# Divide and conquer: the secular equation and Gu–Eisenstat vectors

## Premises

A real symmetric Fock matrix $F$, written in an orthonormal basis, has been reduced to tridiagonal form $T=U^TFU$ by an orthogonal matrix $U$. The matrix $T$ has diagonal entries $a_1,\dots,a_n$ and off-diagonal entries $b_1,\dots,b_{n-1}$. If $Tw=\lambda w$, then $Uw$ is an eigenvector of $F$ with the same eigenvalue, so we seek all eigenpairs of $T$.

We take every $b_i>0$. A zero would split $T$ into independent blocks, and negative signs can be removed by a similarity with a diagonal matrix of entries $\pm1$.

The coordinate vectors are $e_i$. Vector norms are Euclidean, and matrix norms are the induced ones. Operations are free of rounding until Section 7.

## 1. Tear the matrix

Choose $m$ with $1\le m<n$. The first $m$ coordinates are linked to the rest by two copies of $b_m$.

> **Predict.** Which symmetric rank-one matrix contains both copies? What does subtracting it do to the diagonal?

With $v=e_m+e_{m+1}$, the matrix $b_mvv^T$ has $b_m$ in both linking positions and in two diagonal positions. Hence

$$T=\begin{pmatrix}T_1&0\\0&T_2\end{pmatrix}+b_mvv^T,$$

where $T_1$ and $T_2$ are the diagonal blocks of $T$, with $a_m$ and $a_{m+1}$ each lowered by $b_m$.

Both blocks are tridiagonal, so the same procedure applies to them, down to blocks of order one. Suppose it has delivered $T_k=Q_kD_kQ_k^T$, with $Q_k$ orthogonal and $D_k$ diagonal. Put $Q=\mathrm{diag}(Q_1,Q_2)$ and $D=\mathrm{diag}(D_1,D_2)$, whose entries we call $d_i$. Then

$$A=Q^TTQ=D+\rho zz^T,\qquad z=\frac{Q^Tv}{\sqrt2},\qquad \rho=2b_m>0.\tag{1}$$

The vector $\sqrt2\,z$ is the last row of $Q_1$ followed by the first row of $Q_2$. Both rows have unit length, so $\|z\|=1$.

## 2. Deflate

> **Predict.** For which special values of $z_i$ or $d_i$ can an eigenpair of $A$ be read off at once?

If $z_i=0$, then $Ae_i=d_ie_i$, and coordinate $i$ can be set aside.

If $d_i=d_j$ and $r=(z_i^2+z_j^2)^{1/2}>0$, replace $e_i$ and $e_j$ by $(z_ie_i+z_je_j)/r$ and $(z_je_i-z_ie_j)/r$. This orthogonal change leaves $D$ as it is and gives $z$ the components $r$ and $0$, which returns us to the first case.

These removals are called deflation. We sort the remaining $d_i$, absorb the changes of basis into $Q$, and keep the letter $n$ for the remaining order. From here on,

$$d_1<d_2<\dots<d_n,\qquad z_i\ne0,\qquad \rho>0.\tag{2}$$

## 3. Derive the secular equation

The eigenvalue equation $Ax=\lambda x$, with $x\neq0$, reads

$$(D-\lambda)x=-\rho\,(z^Tx)\,z.$$

> **Predict.** Can $\lambda$ equal one of the $d_i$? If not, what is the direction of $x$?

Suppose $\lambda=d_i$. Row $i$ then gives $z^Tx=0$, so $(D-d_i)x=0$. The $d_j$ are distinct, so $x$ is a nonzero multiple of $e_i$. But then $z^Tx=z_ix_i\neq0$, a contradiction.

Therefore $D-\lambda$ is invertible, and $x$ is proportional to

$$x(\lambda)=(D-\lambda)^{-1}z.\tag{3}$$

For any $\lambda$ different from the $d_i$, substitution gives $(A-\lambda)x(\lambda)=[1+\rho z^Tx(\lambda)]\,z$. Thus $\lambda$ is an eigenvalue if and only if it solves the **secular equation**

$$f(\lambda)=1+\rho\sum_{i=1}^n\frac{z_i^2}{d_i-\lambda}=0.\tag{4}$$

> **Predict.** How many roots lie between two neighbouring poles?

Differentiation gives

$$f'(\lambda)=\rho\sum_i\frac{z_i^2}{(d_i-\lambda)^2}=\rho\|x(\lambda)\|^2>0.\tag{5}$$

Between $d_i$ and $d_{i+1}$, the function rises from $-\infty$ to $+\infty$ and has one root. To the right of $d_n$ it rises from $-\infty$ towards $1$ and has one more. This accounts for all $n$ eigenvalues, which **interlace** the poles:

$$d_1<\lambda_1<d_2<\lambda_2<\dots<d_n<\lambda_n.\tag{6}$$

The trace of (1) gives $\sum_j(\lambda_j-d_j)=\rho$. Every term is positive, so $\lambda_n\le d_n+\rho$. Each root now has a finite bracket in which bisection on the sign of $f$ converges to it.

## 4. See what approximate roots do to the vectors

A root search ends with numbers $\mu_j=\lambda_j+\varepsilon_j$. We require that they interlace the poles strictly, as in (6), and that they meet a relative tolerance $\eta$:

$$|f(\mu_j)|\le\eta\left(1+\rho\sum_i\frac{z_i^2}{|d_i-\mu_j|}\right).\tag{7}$$

Below, “to first order” refers to $\eta\to0$ at fixed $A$. Write $x_j=x(\lambda_j)$. By (5), to first order, $f(\mu_j)=\rho\|x_j\|^2\varepsilon_j$.

At a root, equation (4), the triangle inequality and the Cauchy–Schwarz inequality with $\|z\|=1$ give

$$1\le\rho\sum_i\frac{z_i^2}{|d_i-\lambda_j|}\le\rho\|x_j\|.$$

The bracket in (7), evaluated at $\lambda_j$, is therefore at most $2\rho\|x_j\|$. To first order,

$$|\varepsilon_j|\,\|x_j\|\le2\eta.\tag{8}$$

> **Predict.** Does this make the vectors $x(\mu_j)$ orthogonal to within a few $\eta$? Try partial fractions on their scalar product.

For $j\neq k$ we have

$$\frac1{(d_i-\mu_j)(d_i-\mu_k)}=\frac1{\mu_j-\mu_k}\left(\frac1{d_i-\mu_j}-\frac1{d_i-\mu_k}\right).$$

Multiplying by $z_i^2$ and summing over $i$ gives

$$x(\mu_j)^Tx(\mu_k)=\frac{f(\mu_j)-f(\mu_k)}{\rho\,(\mu_j-\mu_k)}.\tag{9}$$

At the true roots the numerator vanishes, so the $x_j$ are orthogonal. At approximate roots, insert the first-order value of $f$ and divide by the two lengths. The angle between the vectors obeys

$$\cos\theta_{jk}=\frac1{\lambda_j-\lambda_k}\left(\varepsilon_j\frac{\|x_j\|}{\|x_k\|}-\varepsilon_k\frac{\|x_k\|}{\|x_j\|}\right).\tag{10}$$

The tolerance controls the products $\varepsilon_j\|x_j\|$, but the eigenvalue gap stands in the denominator. A small gap can therefore amplify the root errors into an overlap much larger than $\eta$.

## 5. Change the matrix to fit the roots

> **Predict.** The overlap (9) would vanish if the $\mu_j$ were the true roots of some secular function with the same poles. Which $n$ numbers can be adjusted to arrange this?

We adjust the weights $z_i^2$. The rational function

$$g(\lambda)=\prod_{j=1}^n\frac{\mu_j-\lambda}{d_j-\lambda}$$

has the required zeros, has simple poles at the $d_i$, and tends to $1$ at infinity. Its partial-fraction expansion is therefore $g(\lambda)=1+\sum_i c_i/(d_i-\lambda)$. Multiplying by $d_i-\lambda$ and letting $\lambda\to d_i$ isolates $c_i$. Writing $c_i=\rho\hat z_i^2$ gives the **Gu–Eisenstat weights**

$$\hat z_i^2=\frac{\prod_j(\mu_j-d_i)}{\rho\prod_{j\ne i}(d_j-d_i)}.\tag{11}$$

> **Predict.** Is the right-hand side positive, so that $\hat z_i$ is real?

By interlacing, $\mu_j-d_i$ is negative for $j<i$ and positive for $j\ge i$. The numerator thus has $i-1$ negative factors. The denominator also has $i-1$, so the quotient is positive. We give $\hat z_i$ the sign of $z_i$.

The real symmetric matrix $\hat A=D+\rho\hat z\hat z^T$ satisfies (2), and its secular function is $g$. The derivations of (3), (4) and (9) did not use the length of $z$, so they apply to $\hat A$. Its eigenvalues are the $\mu_j$, and its orthonormal eigenvectors are

$$q_j=\frac{(D-\mu_j)^{-1}\hat z}{\|(D-\mu_j)^{-1}\hat z\|}.\tag{12}$$

This orthogonality holds for any strictly interlacing $\mu_j$, whatever their errors.

## 6. Bound the change in the matrix

> **Predict.** We have solved the problem for $\hat A$ in place of $A$. Will the gap reappear in $\|\hat A-A\|$?

The polynomial $f(\lambda)\prod_j(d_j-\lambda)$ has degree $n$, leading coefficient $(-1)^n$ and roots $\lambda_j$, so it equals $\prod_j(\lambda_j-\lambda)$. Formula (11) with the true roots therefore returns $z_i^2$. Dividing the two versions gives

$$\frac{\hat z_i^2}{z_i^2}=\prod_j\left(1+\frac{\varepsilon_j}{\lambda_j-d_i}\right).$$

Take the square root, using the equal signs of $\hat z_i$ and $z_i$, and expand to first order. Since $z_i/(\lambda_j-d_i)$ is component $i$ of $-x_j$,

$$\delta z=\hat z-z=-\frac12\sum_j\varepsilon_jx_j.\tag{13}$$

The $x_j$ are orthogonal, so (8) gives

$$\|\delta z\|^2=\frac14\sum_j\varepsilon_j^2\|x_j\|^2\le n\eta^2.$$

To first order $\hat A-A=\rho(\delta z\,z^T+z\,\delta z^T)$, whose norm is at most $2\rho\|\delta z\|$. The vectors $w_j=Qq_j$ are orthonormal and satisfy $(T-\mu_j)w_j=Q(A-\hat A)q_j$. Consequently, to first order,

$$\|Tw_j-\mu_jw_j\|\le\|\hat A-A\|\le2\rho\sqrt n\,\eta.\tag{14}$$

No gap appears in this bound.

## 7. Include rounding in the vectors

Take $d_i$, $\mu_j$ and $\rho$ to be stored floating-point numbers. Assume that each arithmetic operation and square root has a relative error of at most $u$, with no overflow or underflow. We work to first order in $nu$.

> **Predict.** Does the subtraction $\mu_j-d_i$ spoil (11) when the two numbers nearly coincide?

It does not: both operands are stored numbers that define $\hat A$, so the difference has a relative error of at most $u$. The errors accumulate as follows.

1. Formula (11) uses $2n-1$ subtractions and $2n-1$ multiplications or divisions, giving at most $(4n-2)u$.
2. The square root halves this and adds $u$, giving $2nu$ for $\hat z_i$.
3. Forming $\hat z_i/(d_i-\mu_j)$ adds $2u$, and dividing by the computed norm adds $u$.

An error in the norm itself rescales the vector without turning it. Apart from that common factor, each component has a relative error of at most $(2n+3)u$, so each vector is turned by at most that angle. For two computed vectors,

$$|\cos\theta_{jk}|\le(4n+6)u.\tag{15}$$

This is numerical orthogonality, with a bound independent of both the gaps and the tolerance $\eta$.

## 8. Count the work

A flop is one addition, subtraction, multiplication or division. Assume $n=2^p$, equal halves at every tear, no deflation, and a number of evaluations of $f$ per root that is bounded independently of $n$.

> **Predict.** Which step dominates a merge: the roots, the weights, or the products $Qq_j$?

One evaluation of $f$, one weight (11) and one vector (12) each take $O(n)$ flops, so all of them together take $O(n^2)$.

Forming all $Qq_j$ takes two products of an $(n/2)\times(n/2)$ block with an $(n/2)\times n$ block. Each costs $2(n/2)^2n=n^3/2$ flops to leading order. The total cost thus obeys $C(n)=2C(n/2)+n^3+O(n^2)$.

Level $k$ of the recursion has $2^k$ merges of order $n/2^k$. The quadratic terms sum to $O(n^2)$, and the cubic terms give

$$\sum_{k=0}^{p-1}2^k\left(\frac n{2^k}\right)^3=n^3\sum_{k=0}^{p-1}4^{-k}=\frac43(n^3-n).$$

Hence all eigenpairs of $T$ cost

$$C(n)=\frac43n^3+O(n^2).\tag{16}$$

This count excludes the reduction of $F$ to $T$ and the final multiplication by $U$.

## 9. Illustration: a model gate-oxide cluster

Take a model gate-oxide cluster with four orthonormal orbitals. Its tridiagonalised Fock matrix has these assumed entries, so all results belong to the model:

- $a_1=a_3=a_4$ = −10 eV and $a_2$ = −14 eV;
- $b_1=b_2$ = 2 eV and $b_3$ = 0.001 eV.

Tearing at $m=2$ gives $\rho$ = 4.0 eV. We diagonalise the two blocks, choose the column signs of $Q$ so that all $z_i>0$, and solve (4). To represent an unfinished root search, we set $\mu_j=\lambda_j+(-1)^j\varepsilon$ with $\varepsilon$ = 10⁻⁶ eV. These values interlace the poles and meet (7) with $\eta$ = 7.84 × 10⁻⁷. The last column of the table follows from (11).

| $i$ | $d_i$ (eV) | $z_i$ | $\lambda_i$ (eV) | $\hat z_i-z_i$ |
|---|---|---|---|---|
| 1 | -16.6055513 | 0.6768 | -15.4641016 | −2.55 × 10⁻⁷ |
| 2 | -12.0000005 | 0.7071 | -10.0007072 | 2.04 × 10⁻⁷ |
| 3 | -9.9999995 | 3.536 × 10⁻⁴ | -9.9992930 | −5.00 × 10⁻⁷ |
| 4 | -9.3944487 | 0.2049 | -8.5358981 | 1.37 × 10⁻⁷ |

The two middle roots are separated by 0.00141 eV. Their vectors have lengths $\|x_2\|$ = 0.707 eV⁻¹ and $\|x_3\|$ = 0.708 eV⁻¹.

> **Predict.** Use (10) to estimate the overlap of $x(\mu_2)$ and $x(\mu_3)$ after normalisation. What will (12) give?

Equation (10) predicts $\cos\theta_{23}$ = −0.001414. Direct evaluation with the original $z$ gives −0.001415, whose magnitude is 1800 times the tolerance $\eta$.

The recomputed weights differ from $z$ by $\|\delta z\|$ = 6.12 × 10⁻⁷, within the bound $\sqrt n\,\eta$ = 1.57 × 10⁻⁶. With the same approximate roots, all six overlaps between the vectors (12) are now below 10⁻¹⁰ in magnitude. The largest residual $\|Tw_j-\mu_jw_j\|$ is 1.99 × 10⁻⁶ eV and $\|\hat A-A\|$ is 2.45 × 10⁻⁶ eV, both within the bound of 1.25 × 10⁻⁵ eV from (14).

The overlap obtained with the original $z$ and the largest residual of the Gu–Eisenstat vectors, divided by $\rho$, respond very differently when we vary the coupling $b_3$, keeping the other entries of $T$ and $\varepsilon$ = 10⁻⁶ eV fixed. As $b_3$ decreases, the gap $\lambda_3-\lambda_2$ closes almost in proportion, and the overlap grows as the inverse of the gap, in agreement with (10). The residual stays nearly constant and below the bound (14), in which no gap appears.

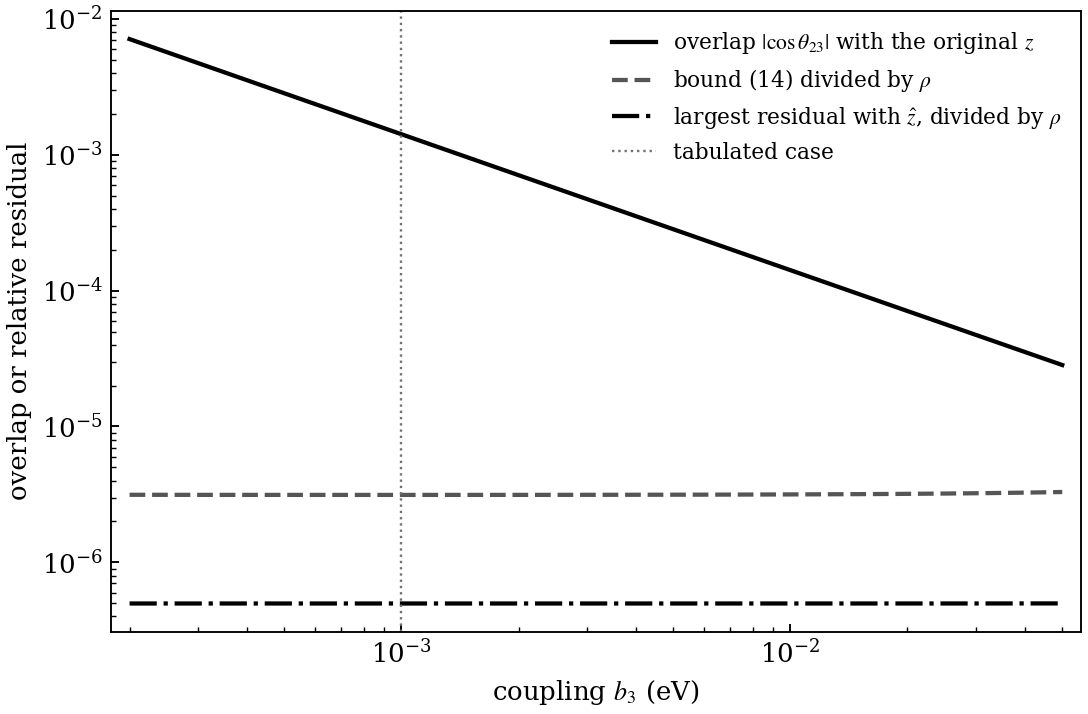

